\section*{Spin composition of a primitive or N\'eel determinant}

\subsection*{Problem}

A Slater determinant has $N$ singly occupied orthonormal orbitals and spin projection $M$. Find its weight $w_S$ in each total spin $S$, its singlet weight, and the mean and variance of $\hat{\mathbf S}^2$. Apply the results to two antiparallel high-spin sites, and evaluate them for a model Fe$^{3+}$--Fe$^{2+}$ pair.

\subsection*{Premises and conventions}

\textbf{P1. Orbitals.} All spatial orbitals belong to one orthonormal set, the same for both spin directions $\alpha$ (up) and $\beta$ (down). The open orbitals $i=1,\dots,N$ hold one electron each. Every other orbital is doubly occupied or empty. The normalised state of the doubly occupied orbitals is $|c\rangle$; it is the vacuum if there are none. Because the orbitals are orthonormal, the creation and annihilation operators obey
\begin{equation}\label{eq:car}
\{a_{i\sigma},a^\dagger_{j\tau}\}=\delta_{ij}\delta_{\sigma\tau},\qquad
\{a_{i\sigma},a_{j\tau}\}=\{a^\dagger_{i\sigma},a^\dagger_{j\tau}\}=0 .
\end{equation}

\textbf{P2. Spin.} Spin is measured in units of $\hbar$. The spin of orbital $i$ has the components
\begin{equation}\label{eq:spin}
\hat s_i^+=a^\dagger_{i\alpha}a_{i\beta},\qquad
\hat s_i^-=a^\dagger_{i\beta}a_{i\alpha},\qquad
\hat s_i^z=\tfrac12\left(a^\dagger_{i\alpha}a_{i\alpha}-a^\dagger_{i\beta}a_{i\beta}\right),
\end{equation}
with $\hat s_i^\pm=\hat s_i^x\pm i\hat s_i^y$, where the factor $i$ is the imaginary unit. The total spin $\hat{\mathbf S}$ is the sum of the $\hat{\mathbf s}_i$ over all orbitals, and $\hat{\mathbf S}^2$ has eigenvalues $S(S+1)$.

\textbf{P3. Determinants.} A primitive determinant gives each open orbital a definite spin $\sigma_i\in\{\alpha,\beta\}$ along one common axis $z$:
\begin{equation}\label{eq:det}
|D\rangle=|\sigma_1\sigma_2\dots\sigma_N\rangle
=a^\dagger_{1\sigma_1}a^\dagger_{2\sigma_2}\cdots a^\dagger_{N\sigma_N}|c\rangle .
\end{equation}
The creation operators stand in the order of their orbital labels, which fixes the sign. If $p$ spins are $\alpha$ and $q$ are $\beta$, then
\begin{equation}\label{eq:pq}
N=p+q,\qquad M=\tfrac12(p-q),\qquad p=\tfrac N2+M,\qquad q=\tfrac N2-M .
\end{equation}

\textbf{P4. Weights.} Let $\hat P_S$ be the orthogonal projector onto the states of total spin $S$. The weight of spin $S$ in $|D\rangle$ is
\begin{equation}\label{eq:wdef}
w_S=\langle D|\hat P_S|D\rangle=\bigl\|\hat P_S|D\rangle\bigr\|^2 ,
\end{equation}
the probability that a measurement of $\hat{\mathbf S}^2$ gives $S(S+1)$. The binomial coefficient $\binom Nk$ is zero for $k<0$ and for $k>N$.

\subsection*{Step 1. Reduction to $N$ spins one half}

The operator identity $[AB,C]=A\{B,C\}-\{A,C\}B$ and Eq.~\eqref{eq:car} give
\begin{equation}\label{eq:comm}
[a^\dagger_{i\sigma}a_{i\tau},\,a^\dagger_{j\rho}]=\delta_{ij}\delta_{\tau\rho}\,a^\dagger_{i\sigma}.
\end{equation}
Each operator in Eq.~\eqref{eq:spin} annihilates $|c\rangle$. For an orbital that is empty in $|c\rangle$ there is no electron to remove. For a doubly occupied orbital, $\hat s^\pm$ would create an electron in a filled spin orbital, and the two terms of $\hat s^z$ cancel.

Now let a spin operator act on Eq.~\eqref{eq:det} and commute it to the right until it reaches $|c\rangle$. If it belongs to a doubly occupied or empty orbital, it commutes with all $N$ creation operators and gives zero. If it belongs to the open orbital $i$, one term survives, in which the $i$th creation operator has been replaced according to Eq.~\eqref{eq:comm}. No sign arises, because that equation is a commutator and the new operator takes the place of the old one. Thus $\hat s_i^+$ turns $\sigma_i=\beta$ into $\alpha$ and annihilates $\sigma_i=\alpha$, $\hat s_i^-$ does the reverse, and $\hat s_i^z$ multiplies by $+\frac12$ for $\alpha$ and by $-\frac12$ for $\beta$.

The $2^N$ determinants are distinct occupation-number states and hence orthonormal. They span a space $V$ on which the spin operators act as on $N$ distinguishable spins $\frac12$, with $\hat{\mathbf S}=\sum_{i=1}^N\hat{\mathbf s}_i$.

Each determinant is an eigenvector of $\hat S^z$ with the eigenvalue $M$ of Eq.~\eqref{eq:pq}. Call the eigenspace $V_M$. A determinant in $V_M$ is fixed by choosing the $q$ orbitals that carry $\beta$, and $\binom Nq=\binom Np$, so the dimension of $V_M$ is
\begin{equation}\label{eq:dim}
d_M=\frac{N!}{p!\,q!}=\binom{N}{N/2-|M|}.
\end{equation}

\subsection*{Step 2. The number of multiplets}

The space $V$ is finite-dimensional and invariant under $\hat{\mathbf S}$. By the theory of angular momentum it is an orthogonal sum of multiplets, and a multiplet of spin $S$ has one state for each $M=-S,-S+1,\dots,S$. The projections in $V$ differ from $N/2$ by integers and do not exceed it. The possible spins are therefore $S=N/2,\,N/2-1,\dots$, down to $0$ for even $N$ and to $\frac12$ for odd $N$. All sums and products over spins below run over these values in unit steps.

Let $f(N,S)$ be the number of multiplets of spin $S$. A multiplet contributes one state to $V_M$ if $S\ge|M|$ and none otherwise, so
\begin{equation}\label{eq:count}
d_M=\sum_{S=|M|}^{N/2}f(N,S).
\end{equation}
Write this for $M=S$ and for $M=S+1$, with $d_{N/2+1}=0$, and subtract:
\begin{equation}\label{eq:fdiff}
f(N,S)=d_S-d_{S+1}=\binom{N}{N/2-S}-\binom{N}{N/2-S-1}.
\end{equation}
The factorials in Eq.~\eqref{eq:dim} give the recursion
\begin{equation}\label{eq:rec}
\left(\tfrac N2+S+1\right)d_{S+1}=\left(\tfrac N2-S\right)d_S ,
\end{equation}
which also holds at $S=N/2$, where both sides vanish. Eliminating $d_{S+1}$ from Eq.~\eqref{eq:fdiff} yields
\begin{equation}\label{eq:f}
f(N,S)=\frac{2S+1}{N/2+S+1}\,d_S
=\frac{(2S+1)\,N!}{(N/2-S)!\,(N/2+S+1)!}.
\end{equation}

\subsection*{Step 3. The projector and its trace}

On $V$ the projector is a polynomial in $\hat{\mathbf S}^2$:
\begin{equation}\label{eq:proj}
\hat P_S=\prod_{S'\ne S}\frac{\hat{\mathbf S}^2-S'(S'+1)}{S(S+1)-S'(S'+1)} .
\end{equation}
Indeed, on a state of spin $S$ every factor equals one, while on a state of any other spin one factor vanishes. Since $\hat{\mathbf S}^2$ commutes with $\hat S^z$, so does $\hat P_S$, which therefore maps $V_M$ into itself and has a trace there.

Choose in $V_M$ the orthonormal basis of spin eigenfunctions $|S',M,k\rangle$, where $S'\ge|M|$ and $k=1,\dots,f(N,S')$ numbers the multiplets. In this basis $\hat P_S$ is diagonal, with entry one for $S'=S$ and zero otherwise. Hence
\begin{equation}\label{eq:trace}
\mathrm{Tr}_{V_M}\hat P_S=
\begin{cases}
f(N,S), & S\ge|M|,\\
0, & S<|M|.
\end{cases}
\end{equation}

\subsection*{Step 4. All determinants of one projection have equal weights}

For two different open orbitals define
\begin{equation}\label{eq:dirac}
\hat T_{ij}=\tfrac12+2\,\hat{\mathbf s}_i\cdot\hat{\mathbf s}_j
=\tfrac12+2\hat s_i^z\hat s_j^z+\hat s_i^+\hat s_j^-+\hat s_i^-\hat s_j^+ .
\end{equation}
If $\sigma_i=\sigma_j$, the last two terms give zero and the first two give $\frac12+\frac12=1$, so the determinant is unchanged. If $\sigma_i\ne\sigma_j$, the first two terms give $\frac12-\frac12=0$, and one of the last two reverses both spins with coefficient one. In both cases $\hat T_{ij}$ interchanges the labels $\sigma_i$ and $\sigma_j$.

Because $\hat T_{ij}$ permutes an orthonormal basis of $V$, it is unitary. Because it interchanges spins $i$ and $j$, conjugation with it turns $\hat{\mathbf s}_i$ into $\hat{\mathbf s}_j$, turns $\hat{\mathbf s}_j$ into $\hat{\mathbf s}_i$, and leaves the other spins alone. The sum $\hat{\mathbf S}$ is unchanged. Thus $\hat T_{ij}$ commutes with $\hat{\mathbf S}^2$ and, by Eq.~\eqref{eq:proj}, with $\hat P_S$.

Two determinants $|D\rangle$ and $|D'\rangle$ in $V_M$ have the same numbers of $\alpha$ and $\beta$ labels, so one string of labels is a permutation of the other. Every permutation is a product of interchanges. Hence $|D'\rangle=\hat U|D\rangle$, where $\hat U$ is a product of operators $\hat T_{ij}$, is unitary, and commutes with $\hat P_S$. It follows that
\begin{equation}\label{eq:equal}
\langle D'|\hat P_S|D'\rangle
=\langle D|\hat U^\dagger\hat P_S\hat U|D\rangle
=\langle D|\hat P_S|D\rangle .
\end{equation}
The weight therefore depends on $N$, $M$ and $S$, and not on which orbitals carry the $\alpha$ spins.

\subsection*{Step 5. The weights}

A trace does not depend on the basis. In the basis of determinants, the trace of $\hat P_S$ on $V_M$ is a sum of $d_M$ diagonal elements, each equal to $w_S$ by Eq.~\eqref{eq:equal}. Equating $d_Mw_S$ with Eq.~\eqref{eq:trace} gives the main result,
\begin{equation}\label{eq:main}
\boxed{\,w_S=\frac{f(N,S)}{\binom{N}{N/2-|M|}}\,},\qquad |M|\le S\le\tfrac N2 ,
\end{equation}
with $w_S=0$ for $S<|M|$. Equation~\eqref{eq:count} shows that the weights add up to one. Inserting Eqs.~\eqref{eq:dim} and \eqref{eq:f} cancels $N!$ and gives the explicit form
\begin{equation}\label{eq:explicit}
w_S=\frac{(2S+1)\,p!\,q!}{(N/2-S)!\,(N/2+S+1)!}.
\end{equation}
Every spin from $|M|$ to $N/2$ thus has a positive weight.

\subsection*{Step 6. Lowest spin, singlet weight and most probable spin}

At $S=|M|$ the factor $d_S$ in Eq.~\eqref{eq:f} cancels the denominator of Eq.~\eqref{eq:main}. At $S=N/2$ there is one multiplet. The two ends of the distribution are therefore
\begin{equation}\label{eq:ends}
w_{|M|}=\frac{2|M|+1}{N/2+|M|+1},\qquad w_{N/2}=\frac1{d_M}.
\end{equation}
The first of these equals one when $|M|=N/2$ and is smaller otherwise. A primitive determinant is thus a spin eigenfunction when all its open-shell spins are parallel, and in no other case.

A singlet component requires $M=0$, and hence an even number $N=2n$ with $p=q=n$. Equation~\eqref{eq:ends} then gives
\begin{equation}\label{eq:singlet}
\boxed{\,w_0=\frac1{n+1}\,},\qquad N=2n,\quad M=0 .
\end{equation}
For $M\ne0$ the singlet weight is zero.

To locate the largest weight, divide Eq.~\eqref{eq:explicit} at $S+1$ by the same equation at $S$:
\begin{equation}\label{eq:ratio}
\frac{w_{S+1}}{w_S}=\frac{(2S+3)(N/2-S)}{(2S+1)(N/2+S+2)},\qquad |M|\le S\le\tfrac N2-1 .
\end{equation}
The numerator minus the denominator is $N-4S^2-8S-2=N+2-4(S+1)^2$. The denominator is positive, so
\begin{equation}\label{eq:peak}
w_{S+1}>w_S\quad\Longleftrightarrow\quad 4(S+1)^2<N+2 .
\end{equation}
The weights rise with $S$ while this inequality holds and fall once it is reversed.

\subsection*{Step 7. Mean and variance of $\hat{\mathbf S}^2$}

Each open orbital has $\hat{\mathbf s}_i^2=\frac34$ on $V$, and there are $N(N-1)/2$ pairs of open orbitals. Squaring the total spin and using Eq.~\eqref{eq:dirac} gives
\begin{equation}\label{eq:S2}
\hat{\mathbf S}^2=\frac{3N}4+\sum_{i<j}\left(\hat T_{ij}-\frac12\right)
=N-\frac{N^2}4+\sum_{i<j}\hat T_{ij}.
\end{equation}
Apply this to $|D\rangle$. Each pair with parallel spins returns $|D\rangle$ itself. By Eq.~\eqref{eq:pq}, $p^2+q^2=N^2/2+2M^2$, so the number of these pairs is
\begin{equation}\label{eq:parallel}
\frac{p(p-1)}2+\frac{q(q-1)}2=\frac{N^2}4+M^2-\frac N2 .
\end{equation}
Each of the $pq$ antiparallel pairs produces a determinant $|D_{ij}\rangle$ with those two spins interchanged. Adding the terms,
\begin{equation}\label{eq:action}
\hat{\mathbf S}^2|D\rangle=\left(M^2+\frac N2\right)|D\rangle
+\sum_{i:\,\sigma_i=\alpha}\ \sum_{j:\,\sigma_j=\beta}|D_{ij}\rangle .
\end{equation}
The $|D_{ij}\rangle$ differ from $|D\rangle$ and from one another, so all these determinants are orthonormal. The scalar product with $\langle D|$ gives
\begin{equation}\label{eq:mean}
\boxed{\,\langle\hat{\mathbf S}^2\rangle=M^2+\frac N2\,}.
\end{equation}
The squared norm of the double sum is the variance:
\begin{equation}\label{eq:var}
\langle(\hat{\mathbf S}^2)^2\rangle-\langle\hat{\mathbf S}^2\rangle^2=pq=\frac{N^2}4-M^2 .
\end{equation}
The excess of the mean over the lowest eigenvalue present is the number of minority spins:
\begin{equation}\label{eq:excess}
\langle\hat{\mathbf S}^2\rangle-|M|(|M|+1)=\frac N2-|M|=\min(p,q).
\end{equation}

\emph{Check against the weights.} Equation~\eqref{eq:mean} was obtained without Eq.~\eqref{eq:main}, so it tests that result. Define $g_S=(S^2+N/2)\,d_S$ and write
\begin{equation}\label{eq:split}
\begin{aligned}
g_S&=S(S+1)\,d_S+\left(\tfrac N2-S\right)d_S,\\
g_{S+1}&=S(S+1)\,d_{S+1}+\left(\tfrac N2+S+1\right)d_{S+1}.
\end{aligned}
\end{equation}
The last terms of the two lines are equal by Eq.~\eqref{eq:rec}. Subtracting and using Eq.~\eqref{eq:fdiff} leaves $g_S-g_{S+1}=S(S+1)f(N,S)$. The sum over $S$ then telescopes, with $g_{N/2+1}=0$:
\begin{equation}\label{eq:tele}
\sum_{S=|M|}^{N/2}S(S+1)\,w_S=\frac{g_{|M|}}{d_M}=M^2+\frac N2 ,
\end{equation}
in agreement with Eq.~\eqref{eq:mean}.

\subsection*{Step 8. The N\'eel determinant of two sites}

Divide the open orbitals into a site $A$ with $p\ge1$ orbitals and a site $B$ with $q\ge1$ orbitals, and let $\hat{\mathbf S}_A$ and $\hat{\mathbf S}_B$ be the sums of the spins on each. The N\'eel determinant $|D_{\mathrm N}\rangle$ has $\alpha$ in every orbital of $A$ and $\beta$ in every orbital of $B$. It is a primitive determinant, so Steps 5 to 7 apply to it.

It is annihilated by $\hat S_A^+$ and by $\hat S_B^-$, and its site projections are $p/2$ and $-q/2$. The identities
\begin{equation}\label{eq:site}
\hat{\mathbf S}_A^2=\hat S_A^-\hat S_A^++\hat S_A^z(\hat S_A^z+1),\qquad
\hat{\mathbf S}_B^2=\hat S_B^+\hat S_B^-+\hat S_B^z(\hat S_B^z-1)
\end{equation}
then show that it has definite site spins $S_A=p/2$ and $S_B=q/2$. Each site has one multiplet of this maximal spin, since $f(p,p/2)=f(q,q/2)=1$. Up to a sign, $|D_{\mathrm N}\rangle$ is therefore the product state $|S_A,S_A\rangle|S_B,-S_B\rangle$, with $M=S_A-S_B$ and $N/2=S_A+S_B$.

By the addition theorem for angular momenta, the product of the two site multiplets contains each $S$ from $|S_A-S_B|$ to $S_A+S_B$ once. The weight of $S$ is then the square of a single Clebsch--Gordan coefficient, and Eq.~\eqref{eq:explicit} evaluates it:
\begin{equation}\label{eq:cg}
w_S=\bigl|\langle S_A,S_A;S_B,-S_B|S,M\rangle\bigr|^2
=\frac{(2S+1)\,(2S_A)!\,(2S_B)!}{(S_A+S_B-S)!\,(S_A+S_B+S+1)!}.
\end{equation}

\textbf{P5. Coupling.} To attach energies to the components, take the two sites to be coupled by
\begin{equation}\label{eq:H}
\hat H=J\,\hat{\mathbf S}_A\cdot\hat{\mathbf S}_B
=\frac J2\left(\hat{\mathbf S}^2-\hat{\mathbf S}_A^2-\hat{\mathbf S}_B^2\right),\qquad J>0 .
\end{equation}
The operators $\hat{\mathbf S}_A^2$ and $\hat{\mathbf S}_B^2$ commute with $\hat{\mathbf S}^2$ and hence with $\hat P_S$. Each component $\hat P_S|D_{\mathrm N}\rangle$ thus keeps the site spins $S_A$ and $S_B$, and is an eigenvector of $\hat H$ with energy
\begin{equation}\label{eq:ES}
E_S=\frac J2\bigl[S(S+1)-S_A(S_A+1)-S_B(S_B+1)\bigr].
\end{equation}
For $J>0$ the lowest of these levels has $S=|M|$. Equation~\eqref{eq:mean} now reads $\langle\hat{\mathbf S}^2\rangle=(S_A-S_B)^2+S_A+S_B$, so the mean energy is
\begin{equation}\label{eq:Emean}
\langle\hat H\rangle=\sum_S w_SE_S=-J\,S_AS_B .
\end{equation}
Since $E_S$ is linear in $S(S+1)$ with slope $J/2$, Eqs.~\eqref{eq:excess} and \eqref{eq:var} give the height of this mean above the lowest level and the standard deviation of the energy:
\begin{equation}\label{eq:Espread}
\langle\hat H\rangle-E_{|M|}=\frac J2\min(p,q),\qquad
\Delta E=\frac J2\sqrt{pq}.
\end{equation}

\emph{Range of validity.} The weights and the moments of $\hat{\mathbf S}^2$ rest on P1 to P4: orthonormal orbitals common to both spins, one electron in each open orbital, all other orbitals doubly occupied or empty, and one spin axis. No Hamiltonian enters them. Equations~\eqref{eq:ES} to \eqref{eq:Espread} need in addition the N\'eel arrangement and P5.

\subsection*{Step 9. Numerical illustration: a ferrimagnetic Fe$^{3+}$--Fe$^{2+}$ pair}

Model an antiparallel pair of iron ions in magnetite by the following assumptions. Site $A$, the Fe$^{3+}$ ion, is a high-spin $d^5$ shell with an assumed $p=5$ singly occupied orbitals. Site $B$, the Fe$^{2+}$ ion, is a high-spin $d^6$ shell with one doubly occupied orbital, which belongs to $|c\rangle$, and an assumed $q=4$ singly occupied orbitals. The orbitals satisfy P1, the state is the N\'eel determinant, and the coupling is that of P5 with an assumed $J=10$~meV. The results below are those of this model.

The site spins are $S_A=\frac52$ and $S_B=2$, so that $N=9$ and $M=\frac12$. By Eq.~\eqref{eq:dim}, the space $V_M$ contains 126 determinants. Equations~\eqref{eq:f}, \eqref{eq:main} and \eqref{eq:ES} give the table.

\begin{center}
\begin{tabular}{ccccc}
\hline
$S$ & $f(N,S)$ & $w_S$ & $S(S+1)\,w_S$ & $E_S$ (meV)\\
\hline
$1/2$ & 42 & 0.3333 & 0.2500 & -70.0\\
$3/2$ & 48 & 0.3810 & 1.4286 & -55.0\\
$5/2$ & 27 & 0.2143 & 1.8750 & -30.0\\
$7/2$ & 8 & 0.0635 & 1.0000 & 5.0\\
$9/2$ & 1 & 0.0079 & 0.1964 & 50.0\\
\hline
sum & 126 & 1.0000 & 4.7500 & \\
\hline
\end{tabular}
\end{center}

The multiplet numbers add up to $d_M$ and the weights to one. The fourth column adds up to $M^2+N/2=4.75$, as Eq.~\eqref{eq:mean} requires. This mean exceeds the doublet eigenvalue $\frac34$ by the number of minority spins, 4, and the variance of $\hat{\mathbf S}^2$ is $pq=20$.

There is no singlet component, because $N$ is odd. The inequality in Eq.~\eqref{eq:peak} holds at $S=\frac12$ and is reversed from $S=\frac32$ onward, so the quartet has the largest weight, 38.1\,\%. The doublet, which is the lowest level, has the weight 33.3\,\% by Eq.~\eqref{eq:ends}. By Step 4, every one of the 126 determinants with $M=\frac12$ has these same weights.

The doublet weight falls steadily as open orbitals are added, as the figure shows by plotting Eq.~\eqref{eq:explicit} against $N$ for the five lowest spins at fixed $M=\frac12$; only odd $N$ occur, and the curves interpolate between them. The quartet overtakes the doublet at $N=7$ and is overtaken by the sextet at $N=23$, as Eq.~\eqref{eq:peak} requires. The iron pair, marked at $N=9$, lies just beyond the first crossing.

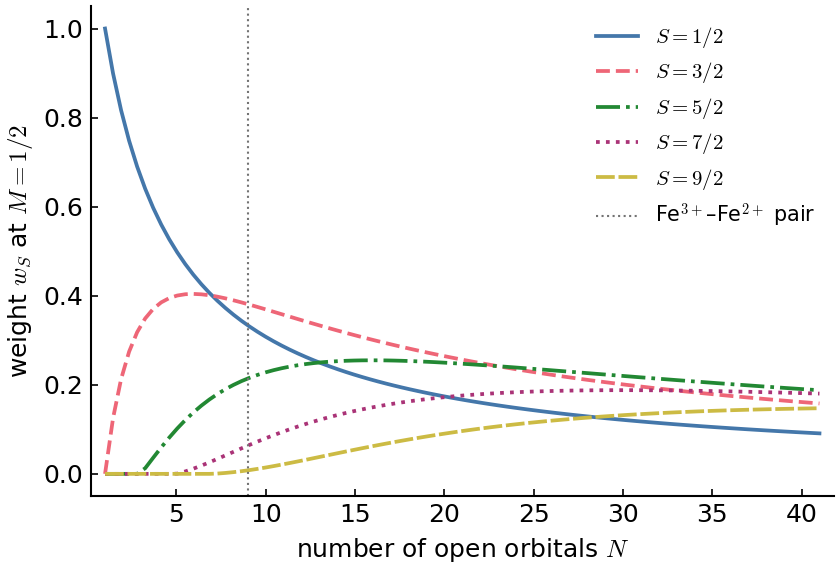

For the N\'eel determinant, Eqs.~\eqref{eq:Emean} and \eqref{eq:Espread} give a mean energy of -50.0~meV, which lies 20.0~meV above the doublet level, with a standard deviation of 22.4~meV.